\section*{The claim and its conventions}

\textbf{Student.} Magnesium and silicon both replace gallium in GaN. A gas richer in nitrogen lowers the chemical potential of gallium, so it should make room for both. Why should their solubilities move in opposite directions?

\textbf{Lecturer.} Because nitrogen also binds the dopant into a nitride of its own, and by solubility I mean the largest substitutional content that the crystal holds before that nitride can grow. Take the limiting phases to be $\mathrm{Mg_3N_2}$ and $\mathrm{Si_3N_4}$. The claim is that, at fixed temperature and Fermi level and in the dilute limit, the fractions of cation sites taken by the dopants at saturation obey
\begin{equation}\label{claim}
x_{\mathrm{Mg}}\propto a_N^{1/3},\qquad x_{\mathrm{Si}}\propto a_N^{-1/3},\qquad a_N\propto r\equiv\frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}},
\end{equation}
where $a_N$ is the nitrogen activity. We shall derive this once from equilibrium statistics and once from rate equations for the chlorides of hydride vapour epitaxy.

\textbf{Student.} Then define the system first. What is in the gas, and what can sit on a site?

\textbf{Lecturer.} A bulk GaN crystal at temperature $T$ contains one dopant D, either Mg or Si. It faces an ideal gas of $\mathrm{NH_3}$, $\mathrm{H_2}$, HCl, GaCl, a dopant chloride and an inert carrier. Each partial pressure is divided by the standard pressure of 1 bar, so every $p$ is a pure number. The model has no step that forms or splits $\mathrm{N_2}$, so the ammonia and hydrogen pressures can be set independently.

A cation site in the interior holds Ga, a neutral dopant, or an ionised dopant of charge number $q$, with $q=+1$ for the donor Si and $q=-1$ for the acceptor Mg. The three site fractions are $x_G$, $x_0$ and $x_q$, and the dopant content is $x=x_0+x_q=1-x_G$. I write the limiting nitride per dopant atom as $\mathrm{DN}_\nu$, so that $\nu=2/3$ for Mg and $\nu=4/3$ for Si. The Fermi level $E_F$ is measured from the valence-band maximum in the interior.

\textbf{Student.} But the dopant supplies carriers. How can you change its concentration and keep $E_F$ fixed?

\textbf{Lecturer.} It is the condition of a partial derivative. The crystal exchanges electrons with a reservoir at given $E_F$, and a compensating background keeps it neutral. At the end we shall remove that background and let the silicon set $E_F$.

\section*{First route: statistics of the cation sites}

\textbf{Lecturer.} Let the crystal be in equilibrium with reservoirs of chemical potentials $\mu_{\mathrm{Ga}}$, $\mu_D$ and $\mu_N$ per atom. Define the nitrogen activity by
\begin{equation}\label{act}
\mu_N=\tfrac12\mu^\circ_{\mathrm{N_2}}+k_BT\ln a_N ,
\end{equation}
where $k_B$ is Boltzmann's constant and a circle marks an ideal gas at the standard pressure. The solid receives nitrogen through $\mathrm{NH_3}\rightleftharpoons\mathrm{N}+\tfrac32\mathrm{H_2}$. Equilibrium of this reaction means $\mu_N=\mu_{\mathrm{NH_3}}-\tfrac32\mu_{\mathrm{H_2}}$, and each gas has $\mu=\mu^\circ+k_BT\ln p$. Comparison with (\ref{act}) gives
\begin{equation}\label{KN}
a_N=K_N\,r,\qquad K_N=\exp\frac{\mu^\circ_{\mathrm{NH_3}}-\tfrac32\mu^\circ_{\mathrm{H_2}}-\tfrac12\mu^\circ_{\mathrm{N_2}}}{k_BT}.
\end{equation}
The factor $K_N$ depends on temperature and not on the pressures, which proves the last part of (\ref{claim}).

\textbf{Student.} You excluded $\mathrm{N_2}$ from the chemistry, and now it appears in the definition.

\textbf{Lecturer.} It fixes the zero of the scale. Another reference state would multiply $a_N$ by a function of $T$ and leave every exponent unchanged.

Now replace one Ga atom by a dopant of charge number $j$, where $j$ is $0$ or $q$. Let $\Delta_j$ be the change in the free energy of the crystal, including vibrations and spin degeneracy, with any transferred electron counted at the valence-band maximum. The dopant comes from its reservoir, the Ga atom goes to its reservoir, and $j$ electrons go to the Fermi level. The total cost and its Boltzmann weight are
\begin{equation}\label{cost}
G_j=\Delta_j-\mu_D+\mu_{\mathrm{Ga}}+jE_F,\qquad z_j=e^{-G_j/k_BT}.
\end{equation}
Take $N_s$ sites that do not interact. Counting the arrangements of $N_0$ neutral and $N_q$ ionised dopants and using the multinomial theorem gives the partition function, relative to the undoped crystal,
\begin{equation}
\Xi=\sum_{N_0,N_q}\frac{N_s!\;z_0^{N_0}z_q^{N_q}}{N_0!\,N_q!\,(N_s-N_0-N_q)!}=(1+z_0+z_q)^{N_s}.
\end{equation}
The mean number in state $j$ is $z_j\,\partial\ln\Xi/\partial z_j$, so
\begin{equation}\label{occ}
x_j=\frac{z_j}{1+z_0+z_q},\qquad \frac{x}{1-x}=z_0+z_q .
\end{equation}

\textbf{Student.} There is no nitrogen in (\ref{cost}) or (\ref{occ}). Where does it enter?

\textbf{Lecturer.} Through the two compounds. Let $g_{\mathrm{GaN}}$ and $g_{\mathrm{nit}}$ be the Gibbs energies of GaN and $\mathrm{DN}_\nu$ per formula unit, taken as functions of $T$. Forming one unit of $\mathrm{DN}_\nu$ from the reservoirs changes the total Gibbs energy by $g_{\mathrm{nit}}-\mu_D-\nu\mu_N$, and the nitride grows if this is negative. In the dilute limit the host has the Gibbs energy of pure GaN. Equilibrium of the host and absence of that growth therefore require
\begin{equation}\label{bounds}
\mu_{\mathrm{Ga}}+\mu_N=g_{\mathrm{GaN}},\qquad \mu_D+\nu\mu_N\le g_{\mathrm{nit}} .
\end{equation}
By (\ref{cost}) and (\ref{occ}), $x$ rises with $\mu_D$, so the solubility is reached at the equality. Subtracting the first relation from the second then gives
\begin{equation}\label{difference}
\mu_D-\mu_{\mathrm{Ga}}=g_{\mathrm{nit}}-g_{\mathrm{GaN}}+(1-\nu)\mu_N .
\end{equation}
Insert this and (\ref{act}) into (\ref{cost}). The weights become
\begin{equation}
z_j=C_j\,a_N^{1-\nu}e^{-jE_F/k_BT},
\end{equation}
with coefficients that depend on temperature,
\begin{equation}
C_j=\exp\left[-\frac{\Delta_j-g_{\mathrm{nit}}+g_{\mathrm{GaN}}-\tfrac12(1-\nu)\mu^\circ_{\mathrm{N_2}}}{k_BT}\right].
\end{equation}
Both charge states carry the same power of $a_N$, and (\ref{occ}) turns into
\begin{equation}\label{first}
\frac{x}{1-x}=\left(C_0+C_q\,e^{-qE_F/k_BT}\right)a_N^{1-\nu}.
\end{equation}
In the dilute limit $x\to0$ the left side reduces to $x$, and the logarithmic slope is
\begin{equation}\label{slope}
\left(\frac{\partial\ln x}{\partial\ln a_N}\right)_{T,E_F}=1-\nu .
\end{equation}
It equals $1-2/3=+1/3$ for Mg and $1-4/3=-1/3$ for Si. That is (\ref{claim}).

\textbf{Student.} I follow the algebra, but I want to see the third in terms of atoms.

\textbf{Lecturer.} Dissolve one formula unit of each nitride, and let the three displaced Ga atoms form new GaN. With a subscript naming the site, the balanced reactions are
\begin{equation}
\mathrm{Mg_3N_2}+3\,\mathrm{Ga_{Ga}}+\mathrm{N}\rightleftharpoons3\,\mathrm{Mg_{Ga}}+3\,\mathrm{GaN},
\end{equation}
\begin{equation}
\mathrm{Si_3N_4}+3\,\mathrm{Ga_{Ga}}\rightleftharpoons3\,\mathrm{Si_{Ga}}+3\,\mathrm{GaN}+\mathrm{N}.
\end{equation}
Three Ga atoms need three N atoms. Magnesium nitride brings two, so one must be drawn from the gas. Silicon nitride brings four, so one must be returned to it. Per dopant atom that is a third of a nitrogen atom, consumed in one case and released in the other.

\section*{Second route: rates of the chloride reactions}

\textbf{Student.} You postulated reservoirs of atoms, but the reactor is fed with chlorides, and chlorine never appeared. Can you get the result from reaction rates, with no chemical potential and no partition function?

\textbf{Lecturer.} Yes, starting from one lemma. Let an overall reaction proceed by a single sequence of reversible elementary steps, with step $\ell$ occurring $s_\ell>0$ times per turnover. Let each forward rate $v_\ell^+$ and backward rate $v_\ell^-$ be a constant, fixed by $T$, times the product of the concentrations of the species entering it. Different overall reactions share no intermediates. When the intermediates are stationary, $v_\ell^+-v_\ell^-=s_\ell J$, where $J$ is the net rate of the overall reaction. Form the product
\begin{equation}\label{lemma}
S=\prod_\ell\left(\frac{v_\ell^+}{v_\ell^-}\right)^{s_\ell}=K\,\frac{\prod\text{reactants}}{\prod\text{products}} .
\end{equation}
Each intermediate is made as often as it is consumed, so its concentration cancels. What remains are the concentrations of the overall reactants and products, raised to their stoichiometric coefficients, and a combination $K$ of rate constants. If $J>0$, every ratio in the product exceeds one and $S>1$. If $J<0$, every ratio is below one and $S<1$. Hence $J=0$ is equivalent to $S=1$.

\textbf{Student.} What concentration do you assign to a solid that is being deposited?

\textbf{Lecturer.} None is needed. The growth site at which a formula unit is added is regenerated by the addition, so it cancels like any intermediate. Let the dopant arrive as $\mathrm{DCl}_m$. The two deposition reactions are
\begin{equation}
\mathrm{GaCl}+\mathrm{NH_3}\rightleftharpoons\mathrm{GaN}+\mathrm{HCl}+\mathrm{H_2},
\end{equation}
\begin{equation}
\mathrm{DCl}_m+\nu\,\mathrm{NH_3}+\tfrac{m-3\nu}{2}\,\mathrm{H_2}\rightleftharpoons\mathrm{DN}_\nu+m\,\mathrm{HCl},
\end{equation}
where a negative coefficient denotes a product. With the abbreviation $\eta=p_{\mathrm{H_2}}^{1/2}/p_{\mathrm{HCl}}$, the lemma gives their saturation ratios:
\begin{equation}\label{SG}
S_G=K_G\frac{p_{\mathrm{GaCl}}\,p_{\mathrm{NH_3}}}{p_{\mathrm{HCl}}\,p_{\mathrm{H_2}}}=K_G\,p_{\mathrm{GaCl}}\,\eta\,r,
\end{equation}
\begin{equation}\label{SD}
S_D=K_D\frac{p_{\mathrm{DCl}_m}\,p_{\mathrm{NH_3}}^{\nu}\,p_{\mathrm{H_2}}^{(m-3\nu)/2}}{p_{\mathrm{HCl}}^{m}}=K_D\,p_{\mathrm{DCl}_m}\,\eta^m r^\nu .
\end{equation}
Each solid grows when its ratio exceeds one and is etched when its ratio is below one.

\textbf{Student.} That tells me when the nitrides grow. It says nothing yet about dopant inside the GaN.

\textbf{Lecturer.} For that, follow a cation site exposed at the surface. It is empty, written $\ast$, with probability $\theta_\ast$, and holds Ga or D with probability $\theta_G$ or $\theta_D$. It is filled and emptied by
\begin{equation}\label{siteG}
\mathrm{GaCl}+\tfrac12\mathrm{H_2}+\ast\rightleftharpoons\mathrm{Ga}_\ast+\mathrm{HCl},
\end{equation}
\begin{equation}\label{siteD}
\mathrm{DCl}_m+\tfrac m2\mathrm{H_2}+\ast\rightleftharpoons\mathrm{D}_\ast+m\,\mathrm{HCl},
\end{equation}
with net rates $J_G$ and $J_D$ per exposed site. Behind each exposed site lie $M$ interior sites of uniform composition. A surface dopant swaps places with an interior Ga atom at the net rate
\begin{equation}
J_s=k_s\theta_Dx_G-k_s'\theta_Gx_0 .
\end{equation}
Inside, the dopant emits electrons to the conduction band with rate constant $e_n$ and captures them with coefficient $c_n$. At electron density $n$, the net rate of ionisation is $J_I=M(e_nx_0-c_nnx_q)$ for the donor and $J_I=M(c_nnx_0-e_nx_q)$ for the acceptor. Counting gains and losses gives
\begin{equation}\label{rates}
\begin{aligned}
\dot\theta_G&=J_G+J_s, & \dot\theta_D&=J_D-J_s,\\
M\dot x_0&=J_s-J_I, & M\dot x_q&=J_I .
\end{aligned}
\end{equation}

\textbf{Student.} And now you invoke detailed balance, which brings thermodynamics back in.

\textbf{Lecturer.} Stationarity is enough. Set the four derivatives to zero. The last equation gives $J_I=0$, the third then gives $J_s=0$, and the first two give $J_G=J_D=0$. Each rate vanishes because of the way the network is connected. The lemma, applied to (\ref{siteG}) and (\ref{siteD}) with constants $L_G$ and $L_D$, yields
\begin{equation}\label{theta}
\frac{\theta_G}{\theta_\ast}=L_G\,p_{\mathrm{GaCl}}\,\eta,\qquad \frac{\theta_D}{\theta_\ast}=L_D\,p_{\mathrm{DCl}_m}\eta^m .
\end{equation}
The conditions $J_s=0$ and $J_I=0$ yield, for either sign of $q$,
\begin{equation}\label{inner}
\frac{x_0}{x_G}=\frac{k_s}{k_s'}\frac{\theta_D}{\theta_G},\qquad \frac{x_q}{x_0}=\left(\frac{n_1}{n}\right)^q,\qquad n_1=\frac{e_n}{c_n}.
\end{equation}
The probability of an empty site drops out of $\theta_D/\theta_G$. Equations (\ref{SG}) and (\ref{SD}) eliminate the chlorides from that quotient:
\begin{equation}\label{quot}
\frac{p_{\mathrm{DCl}_m}\eta^m}{p_{\mathrm{GaCl}}\,\eta}=\frac{S_D/(K_Dr^\nu)}{S_G/(K_Gr)}=\frac{K_G}{K_D}\frac{S_D}{S_G}\,r^{1-\nu}.
\end{equation}
Adding the two charge states, we obtain
\begin{equation}\label{second}
\frac{x}{1-x}=A\left[1+\left(\frac{n_1}{n}\right)^q\right]\frac{S_D}{S_G}\,r^{1-\nu},\qquad A=\frac{k_sL_DK_G}{k_s'L_GK_D}.
\end{equation}
A host that neither grows nor is etched has $S_G=1$. The largest $x$ at which the dopant nitride does not grow has $S_D=1$. Fixed $T$ and $E_F$ mean fixed $n$, so in the dilute limit
\begin{equation}\label{press}
x_{\mathrm{Mg}}\propto r^{1/3}=\frac{p_{\mathrm{NH_3}}^{1/3}}{p_{\mathrm{H_2}}^{1/2}},\qquad x_{\mathrm{Si}}\propto r^{-1/3}=\frac{p_{\mathrm{H_2}}^{1/2}}{p_{\mathrm{NH_3}}^{1/3}} .
\end{equation}
This is (\ref{claim}) again, and here the combination $r$ came from the stoichiometry of the deposition reactions. The HCl pressure has cancelled and the exponents do not contain $m$, which is why the first route could do without chlorine.

\section*{The two routes compared for silicon}

\textbf{Student.} The powers of $r$ agree, but one formula contains $E_F$ and the other $n$. Are they the same function?

\textbf{Lecturer.} For nondegenerate electrons $n=N_c\exp[(E_F-E_g)/k_BT]$, with $N_c$ the effective density of states of the conduction band and $E_g$ the gap. Then $(n_1/n)^q$ is proportional to $e^{-qE_F/k_BT}$, and (\ref{first}) coincides with (\ref{second}) at $S_G=S_D=1$ when
\begin{equation}
A=C_0K_N^{1-\nu},\qquad \frac{C_q}{C_0}=\left(\frac{n_1}{N_c}\,e^{E_g/k_BT}\right)^q .
\end{equation}
These relations tie the rate constants to the free energies, and neither derivation used them.

\textbf{Student.} Then try both on one change of gas, for silicon in a bulk crystal.

\textbf{Lecturer.} Take $T=$ 1300 K. Let the first gas have $p_{\mathrm{NH_3}}=$ 0.1 and $p_{\mathrm{H_2}}=$ 0.5, and the second $p_{\mathrm{NH_3}}=$ 0.3 and $p_{\mathrm{H_2}}=$ 0.2. The activity rises by a factor of 11.9, and $\mu_N$ by 0.277 eV. On the first route the cost $G_j$ of a silicon atom rises by a third of that, 0.0923 eV, so the dilute solubility is multiplied by 0.439. The magnesium solubility would be multiplied by 2.28.

On the second route take $\mathrm{SiCl_4}$, so that $m=4$, and keep the HCl pressure fixed. Holding $S_G=1$ requires the GaCl pressure to be multiplied by 0.133, and holding $S_D=1$ requires the $\mathrm{SiCl_4}$ pressure to be multiplied by 0.231. The quantity $\eta$ is multiplied by 0.632. By (\ref{theta}) and (\ref{inner}), the silicon content follows $p_{\mathrm{SiCl_4}}\eta^3/p_{\mathrm{GaCl}}$, which is multiplied by 0.439, the same factor as before.

\section*{What each route assumes}

\textbf{Student.} Agreement would prove little about a premise that both routes share. Which ones do they share?

\textbf{Lecturer.} Both take a uniform temperature, ideal gases, ammonia as the nitrogen source and a pure dopant nitride. Both treat the formation of the host as unaffected by the dopant, and both put the dopant on independent cation sites in two charge states, so that $x$ counts isolated substitutional atoms. Both take $\mathrm{Mg_3N_2}$ or $\mathrm{Si_3N_4}$ to be the first dopant phase to saturate. Both hold the Fermi level fixed, and both use the dilute limit to replace $x/(1-x)$ by $x$.

\textbf{Student.} What does the first route need beyond that?

\textbf{Lecturer.} It needs equilibrium among the interior of the crystal, the dopant nitride and the ammonia--hydrogen mixture, with free energies $\Delta_j$, $g_{\mathrm{GaN}}$ and $g_{\mathrm{nit}}$ that do not depend on the gas. It needs no mechanism, and no nondegenerate carriers, since $E_F$ enters (\ref{cost}) directly.

It also gives a range for the choice of phases, on the premise that the condensed phases competing with GaN are limited to three: the dopant nitride, gallium and the elemental dopant. Let $g_{\mathrm{Ga}}$ and $g_{\mathrm{el}}$ be the Gibbs energies per atom of condensed gallium and of the elemental dopant. Neither element condenses while $\mu_{\mathrm{Ga}}\le g_{\mathrm{Ga}}$ and $\mu_D\le g_{\mathrm{el}}$. With the equalities in (\ref{bounds}), these conditions read
\begin{equation}
\mu_N\ge g_{\mathrm{GaN}}-g_{\mathrm{Ga}},\qquad \mu_N\ge\frac{g_{\mathrm{nit}}-g_{\mathrm{el}}}{\nu}.
\end{equation}
If the first holds and the second does not, the element is the limiting phase. Then $\nu=0$ in (\ref{slope}), and the dilute exponent is $+1$ for either dopant.

\textbf{Student.} And the second route?

\textbf{Lecturer.} It needs no free energies, but it does need a mechanism. Each reaction is a single reversible sequence with mass-action rates, and the rate constants do not depend on pressures or coverages. The network is that of (\ref{rates}), with no further path into the interior and no term for burial of sites by the advancing crystal. The state is stationary, and the interior is uniform. Electron capture is proportional to $n$ and emission is independent of it, which is the nondegenerate case. In return, (\ref{second}) holds without setting the saturation ratios to one.

\textbf{Student.} That matters, because a crystal that grows has $S_G>1$. Do the opposite signs survive?

\textbf{Lecturer.} Take the limit in which the lattice advances slowly compared with all the exchanges in (\ref{rates}), so that those equations keep their form. At $S_D=1$ and fixed $S_G$, equation (\ref{second}) divides the dilute content by $S_G$ and leaves the exponents $\pm1/3$ unchanged.

If instead you fix the gallium supply $p_{\mathrm{GaCl}}\eta$, then $S_G\propto r$ by (\ref{SG}). At $S_D=1$ this gives $x\propto r^{-\nu}$, and both dopants fall, with exponents $-2/3$ and $-4/3$. If you fix $S_G$ and the dopant supply $p_{\mathrm{DCl}_m}\eta^m$ while staying below dopant saturation, then $S_D\propto r^\nu$ by (\ref{SD}). This gives $x\propto r$ for both, which is the argument you began with. The exponent $1-\nu$ is the sum of these two effects, and it belongs to paths along which $S_D/S_G$ is constant.

\textbf{Student.} That leaves my objection about the Fermi level. Remove the compensating background, and let the silicon supply the electrons.

\textbf{Lecturer.} Let $N_+$ be the density of ionised silicon, $n_h$ the hole density and $n_i$ the intrinsic density, with nondegenerate carriers and no other charged defect. In the dilute limit at saturation, (\ref{theta}) to (\ref{quot}) give $N_+=B/n$, where $B\propto a_N^{-1/3}$ at fixed $T$. Neutrality, $n=n_h+N_+$, together with $nn_h=n_i^2$ gives
\begin{equation}\label{neutral}
n^2=n_i^2+B,\qquad N_+=\frac{B}{\sqrt{n_i^2+B}} .
\end{equation}
Differentiation gives $d\ln N_+/d\ln B=1-B/(2n^2)=\tfrac12(1+n_h/n)$, and therefore
\begin{equation}
\frac{d\ln N_+}{d\ln a_N}=-\frac16\left(1+\frac{n_h}{n}\right).
\end{equation}
For $N_+\ll n_i$ we have $n_h/n\to1$: the intrinsic carriers hold the Fermi level, and the exponent is $-1/3$. For $N_+\gg n_i$ we have $n_h/n\to0$, and the exponent is $-1/6$. The neutral silicon keeps the exponent $-1/3$ in both cases, because $z_0$ does not contain $E_F$.

\textbf{Student.} What does that do to the change of gas we calculated?

\textbf{Lecturer.} Assume, as a parameter of the model, that $N_+/n_i=$ 100 in the first gas. Equation (\ref{neutral}) then gives $N_+/n_i=$ 66.2 in the second, against 43.9 at fixed Fermi level. The Fermi level of the model falls by 0.0462 eV, and through the term $qE_F$ in (\ref{cost}) this cancels about half of the 0.0923 eV by which the nitrogen raised the cost of an ionised donor. Equation (\ref{first}) holds in both gases, each with its own $E_F$, and the exponents in (\ref{claim}) are its dependence on nitrogen activity with $E_F$ held fixed.

The magnesium curve rises while both silicon curves fall when the dilute solubilities at fixed temperature are plotted against $a_N$, with each quantity divided by its value in the first gas. At the second gas, marked by the vertical line, the curves for fixed $E_F$ reach 2.28 for Mg and 0.439 for Si. When neutrality sets $E_F$, with $N_+/n_i=$ 100 in the first gas, the ionised silicon falls with an exponent close to $-1/6$ and reaches only 0.662, so the shift of the Fermi level weakens the decline but does not reverse it.

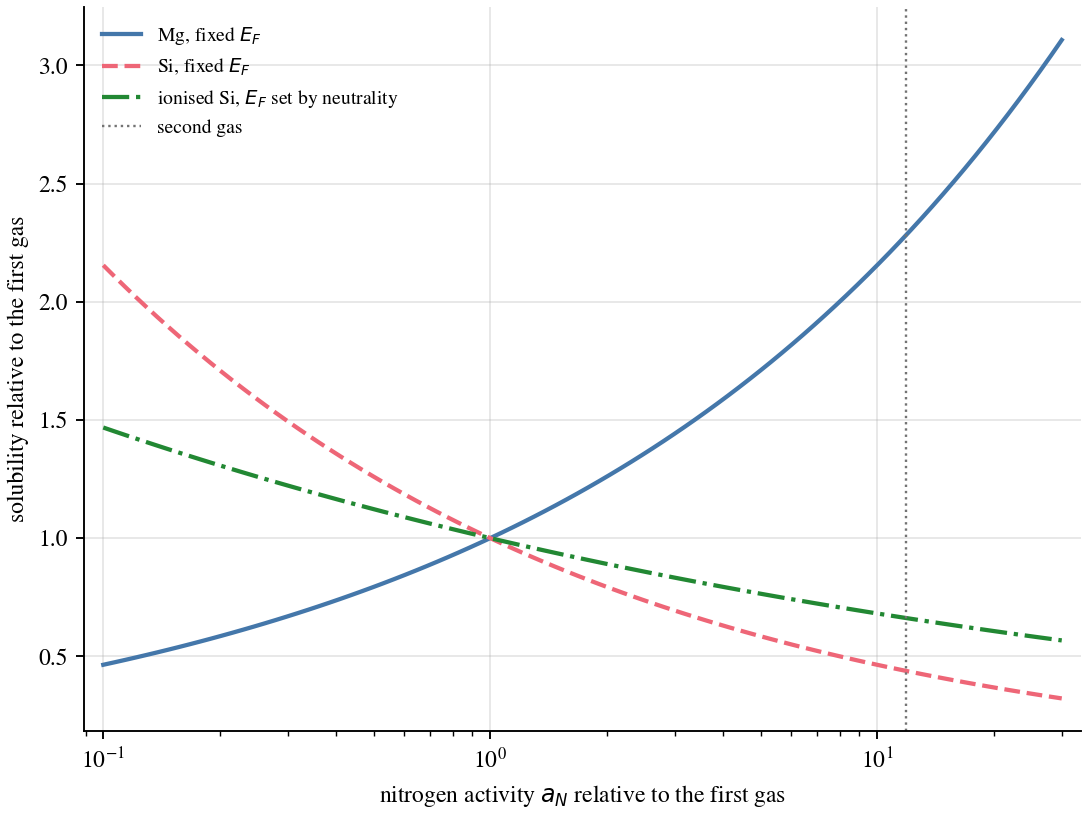

